\section{Loss of kinetic composition selectivity under mass-transfer control}

Silane and germane each feed a growing SiGe surface in two steps: each must cross the gas next to the wafer, and each must then react. If reaction sets both rates, the Ge/Si ratio of the film follows the ratio of the surface rate constants. If transport sets both rates, it follows the ratio of the mass-transfer coefficients. This page derives the composition for any mixture of the two cases and shows how the selectivity moves between the two limits.

\subsection{Premises and conventions}

The index $i$ stands for Si (silane) or Ge (germane). The coordinate $z$ points from the wafer surface, $z=0$, into the gas. Fluxes $J_i$ are molecules per area and time, counted positive towards the wafer.

\begin{enumerate}
\item Between the surface and $z=\delta$ lies an isothermal gas film with no flow along $z$ and no gas-phase reaction. Both precursors are dilute in hydrogen, and each diffuses by Fick's law with a constant coefficient $D_i$. Thermal diffusion is left out of the model.
\item At $z=\delta$ the concentrations have the fixed bulk values $c_i$. Their ratio is $r=c_{\mathrm{Ge}}/c_{\mathrm{Si}}$.
\item The surface consumes each precursor at the first-order rate $k_i c_{i,\mathrm{s}}$ per area, where $c_{i,\mathrm{s}}$ is the gas concentration at $z=0$. The constants $k_i$ have the unit of a velocity and do not depend on concentration or film composition.
\item Each consumed molecule leaves its one Si or Ge atom in the crystal, and no Si or Ge atom returns to the gas.
\item Growth is steady.
\end{enumerate}

The germanium fraction of the film is $x$, so its composition is Si$_{1-x}$Ge$_x$.

\subsection{Flux through the gas film}

In steady state, without reaction in the gas, the flux is the same at every height in the film. With constant $D_i$ this means $\mathrm{d}^2c_i(z)/\mathrm{d}z^2=0$, so the profile is a straight line from $c_{i,\mathrm{s}}$ to $c_i$. Fick's law, with the flux counted towards the wafer, gives
\begin{equation}
J_i = D_i\frac{\mathrm{d}c_i(z)}{\mathrm{d}z}
    = h_i\,(c_i-c_{i,\mathrm{s}}),
\qquad h_i=\frac{D_i}{\delta}.
\label{eq:film}
\end{equation}
The mass-transfer coefficient $h_i$ has the same unit as $k_i$.

\subsection{Balance at the surface}

Nothing accumulates at the surface in steady state. What arrives is therefore what reacts:
\begin{equation}
h_i\,(c_i-c_{i,\mathrm{s}})=k_i c_{i,\mathrm{s}}.
\label{eq:balance}
\end{equation}
Collecting the terms in $c_{i,\mathrm{s}}$ gives
\begin{equation}
c_{i,\mathrm{s}}=\frac{h_i}{h_i+k_i}\,c_i .
\label{eq:surface}
\end{equation}
Multiplication by $k_i$ turns this into the flux,
\begin{equation}
J_i=\frac{k_i h_i}{h_i+k_i}\,c_i
   =\frac{c_i}{1/k_i+1/h_i}.
\label{eq:flux}
\end{equation}
The two steps act as resistances in series, $1/k_i$ for reaction and $1/h_i$ for transport. Their ratio is the Damk\"ohler number
\begin{equation}
\mathrm{Da}_i=\frac{k_i}{h_i}=\frac{1/h_i}{1/k_i}.
\label{eq:da}
\end{equation}
For $\mathrm{Da}_i\to0$ the flux tends to $k_ic_i$, and for $\mathrm{Da}_i\to\infty$ it tends to $h_ic_i$.

\subsection{Film composition}

By premise 4, the numbers of Ge and Si atoms added to the crystal are in the ratio of the two fluxes. Hence $x/(1-x)=J_{\mathrm{Ge}}/J_{\mathrm{Si}}$, and \eqref{eq:flux} gives
\begin{equation}
\boxed{\;
\frac{x}{1-x}=r\,S,\qquad
S=\frac{1/k_{\mathrm{Si}}+1/h_{\mathrm{Si}}}
       {1/k_{\mathrm{Ge}}+1/h_{\mathrm{Ge}}}\;}
\label{eq:main}
\end{equation}
The selectivity $S$ is the factor by which the Ge/Si ratio of the film differs from that of the bulk gas. Solving for the fraction itself gives $x=rS/(1+rS)$.

The two limiting selectivities are
\begin{equation}
S_k=\frac{k_{\mathrm{Ge}}}{k_{\mathrm{Si}}},
\qquad
S_h=\frac{h_{\mathrm{Ge}}}{h_{\mathrm{Si}}}
   =\frac{D_{\mathrm{Ge}}}{D_{\mathrm{Si}}}.
\label{eq:limits}
\end{equation}
The first follows from \eqref{eq:main} when both transport resistances vanish, the second when both reaction resistances vanish. The film thickness cancels from $S_h$ because both precursors cross the same film.

\subsection{How the selectivity moves between the limits}

Write the numerator of $S$ in terms of the germane resistances:
\begin{equation}
\frac{1}{k_{\mathrm{Si}}}=\frac{S_k}{k_{\mathrm{Ge}}},
\qquad
\frac{1}{h_{\mathrm{Si}}}=\frac{S_h}{h_{\mathrm{Ge}}}.
\end{equation}
Then \eqref{eq:main} becomes a weighted mean of the two limits,
\begin{equation}
S=(1-\theta)\,S_k+\theta\,S_h,
\qquad
\theta=\frac{1/h_{\mathrm{Ge}}}{1/k_{\mathrm{Ge}}+1/h_{\mathrm{Ge}}}
      =\frac{\mathrm{Da}_{\mathrm{Ge}}}{1+\mathrm{Da}_{\mathrm{Ge}}}.
\label{eq:mean}
\end{equation}
The weight $\theta$ is the share of transport in the total resistance met by germane. Since it lies between 0 and 1, $S$ lies between $S_k$ and $S_h$.

To follow the change along a definite path, keep $k_i$ and $D_i$ fixed and let the film thickness grow. With $h_i=D_i/\delta$, the quotient rule gives
\begin{equation}
\frac{\mathrm{d}S}{\mathrm{d}\delta}
=\frac{\dfrac{1}{D_{\mathrm{Si}}}\dfrac{1}{k_{\mathrm{Ge}}}
      -\dfrac{1}{k_{\mathrm{Si}}}\dfrac{1}{D_{\mathrm{Ge}}}}
      {\left(1/k_{\mathrm{Ge}}+\delta/D_{\mathrm{Ge}}\right)^2}
=\frac{S_h-S_k}
      {k_{\mathrm{Ge}}D_{\mathrm{Ge}}
       \left(1/k_{\mathrm{Ge}}+\delta/D_{\mathrm{Ge}}\right)^2}.
\label{eq:slope}
\end{equation}
The terms proportional to $\delta$ have cancelled in the numerator. The sign of the slope is therefore the same at every thickness, and $S$ moves monotonically from $S_k$ to $S_h$. If $S_k>S_h$, a thicker film lowers the germanium fraction at fixed $r$.

Half of the difference $S_k-S_h$ is gone when $\theta=1/2$, which means $\mathrm{Da}_{\mathrm{Ge}}=1$, or
\begin{equation}
\delta_{1/2}=\frac{D_{\mathrm{Ge}}}{k_{\mathrm{Ge}}}.
\label{eq:half}
\end{equation}
The silane constants do not enter this thickness.

\subsection{Complete loss requires transport control of both precursors}

Equation \eqref{eq:main} can also be written with $1/k_{\mathrm{Si}}$ taken out of the numerator and $1/h_{\mathrm{Ge}}$ out of the denominator:
\begin{equation}
S=\frac{h_{\mathrm{Ge}}}{k_{\mathrm{Si}}}\;
  \frac{1+\mathrm{Da}_{\mathrm{Si}}}{1+1/\mathrm{Da}_{\mathrm{Ge}}}.
\label{eq:mixed}
\end{equation}
Let germane be under transport control, $\mathrm{Da}_{\mathrm{Ge}}\to\infty$, while silane is still under reaction control, $\mathrm{Da}_{\mathrm{Si}}\to0$. The selectivity then tends to $h_{\mathrm{Ge}}/k_{\mathrm{Si}}$. The germane reaction constant has dropped out, but the silane constant has not.

The logarithmic derivatives of \eqref{eq:main} express this for all values of the constants. Only the denominator contains $k_{\mathrm{Ge}}$ and only the numerator contains $k_{\mathrm{Si}}$, so
\begin{equation}
\frac{\partial\ln S}{\partial\ln k_{\mathrm{Ge}}}
=\frac{1/k_{\mathrm{Ge}}}{1/k_{\mathrm{Ge}}+1/h_{\mathrm{Ge}}}
=\frac{1}{1+\mathrm{Da}_{\mathrm{Ge}}},
\qquad
\frac{\partial\ln S}{\partial\ln k_{\mathrm{Si}}}
=-\frac{1}{1+\mathrm{Da}_{\mathrm{Si}}}.
\label{eq:sens}
\end{equation}
Each sensitivity is, up to its sign, the share of reaction in the resistance of that precursor. The composition stops responding to surface kinetics when both shares vanish.

\subsection{Correcting the gas ratio}

Dividing \eqref{eq:main} by its kinetic limit gives
\begin{equation}
\frac{S}{S_k}=\frac{1+\mathrm{Da}_{\mathrm{Si}}}{1+\mathrm{Da}_{\mathrm{Ge}}}.
\label{eq:ratio}
\end{equation}
Suppose a gas ratio $r$ was chosen for the composition of the kinetic limit, $x/(1-x)=rS_k$. To obtain this composition with transport resistance present, the ratio must be changed to $r'$ with $r'S=rS_k$, hence
\begin{equation}
r'=r\,\frac{1+\mathrm{Da}_{\mathrm{Ge}}}{1+\mathrm{Da}_{\mathrm{Si}}}.
\label{eq:correct}
\end{equation}

\subsection{Diffusion coefficients for the illustration}

For a dilute gas of elastic hard spheres, the first Chapman--Enskog approximation to the binary diffusion coefficient is
\begin{equation}
D_i=\frac{3}{8\,n\,d^2}\sqrt{\frac{k_{\mathrm B}T}{2\pi\mu_i}},
\qquad
n=\frac{p}{k_{\mathrm B}T},
\qquad
\mu_i=\frac{m_i m_{\mathrm{H_2}}}{m_i+m_{\mathrm{H_2}}}.
\label{eq:ce}
\end{equation}
Here $n$ is the total number density from the ideal-gas law, $p$ the total pressure, $T$ the absolute temperature, and $m_i$ and $m_{\mathrm{H_2}}$ are molecular masses. The length $d$ is the distance between the centres of a precursor molecule and a hydrogen molecule at contact. The model takes the same $d$ for both precursors, which leaves
\begin{equation}
S_h=\frac{D_{\mathrm{Ge}}}{D_{\mathrm{Si}}}
   =\sqrt{\frac{\mu_{\mathrm{Si}}}{\mu_{\mathrm{Ge}}}}.
\label{eq:sh}
\end{equation}
The reduced mass $\mu_i$ increases with $m_i$. Germane is the heavier molecule, so $S_h<1$: in the transport limit of this model the film has a smaller Ge/Si ratio than the bulk gas.

\subsection{Numerical illustration: silane and germane in hydrogen}

Take a gas film at 823 K and 10 Torr with a bulk ratio $r=$ 0.1. The molecular masses are 32.12 amu for silane, 76.66 amu for germane and 2.016 amu for hydrogen. The remaining parameters belong to a model system and are assumed: a contact distance $d=$ 0.35 nm, a film thickness $\delta=$ 2 cm, and surface constants $k_{\mathrm{Si}}=$ 5 cm/s and $k_{\mathrm{Ge}}=$ 25 cm/s. The results below are therefore those of the model.

Equation \eqref{eq:ce} gives $D_{\mathrm{Si}}=$ 198 cm$^2$/s and $D_{\mathrm{Ge}}=$ 194 cm$^2$/s. Division by $\delta$ gives $h_{\mathrm{Si}}=$ 98.8 cm/s and $h_{\mathrm{Ge}}=$ 97.1 cm/s. The Damk\"ohler numbers are $\mathrm{Da}_{\mathrm{Si}}=$ 0.0506 and $\mathrm{Da}_{\mathrm{Ge}}=$ 0.257. Equations \eqref{eq:main} and \eqref{eq:limits} then yield:

\begin{center}
\begin{tabular}{lcc}
\hline
Case & $S$ & $x$ \\
\hline
Kinetic limit & 5 & 0.333 \\
Film of the assumed thickness & 4.18 & 0.295 \\
Transport limit & 0.983 & 0.0895 \\
\hline
\end{tabular}
\end{center}

The weight in \eqref{eq:mean} is $\theta=$ 0.205, which is the fraction of the difference $S_k-S_h$ already lost. Half of it would be lost at $\delta_{1/2}=$ 7.77 cm. By \eqref{eq:sens}, the sensitivity of $\ln[x/(1-x)]$ to $\ln k_{\mathrm{Ge}}$ has fallen from 1 to 0.795, and its sensitivity to $\ln k_{\mathrm{Si}}$ has changed from $-1$ to −0.952. To recover the germanium fraction 0.333 of the kinetic limit, \eqref{eq:correct} requires the bulk gas ratio to be raised from 0.1 to 0.120.

The monotonic passage of $S$ from $S_k$ to $S_h$, derived in \eqref{eq:slope}, is plotted against the film thickness $\delta$ on a logarithmic axis, with $k_{\mathrm{Si}}=$ 5 cm/s, $k_{\mathrm{Ge}}=$ 25 cm/s and the diffusion coefficients above held fixed. The curve starts near the kinetic limit, lies midway between the two limits at $\delta_{1/2}=$ 7.77 cm, and flattens towards the transport limit for much thicker films.

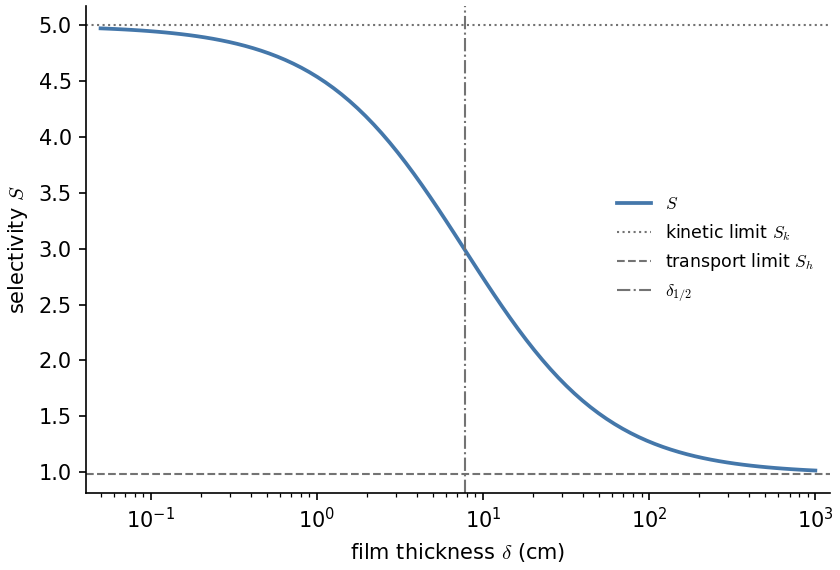

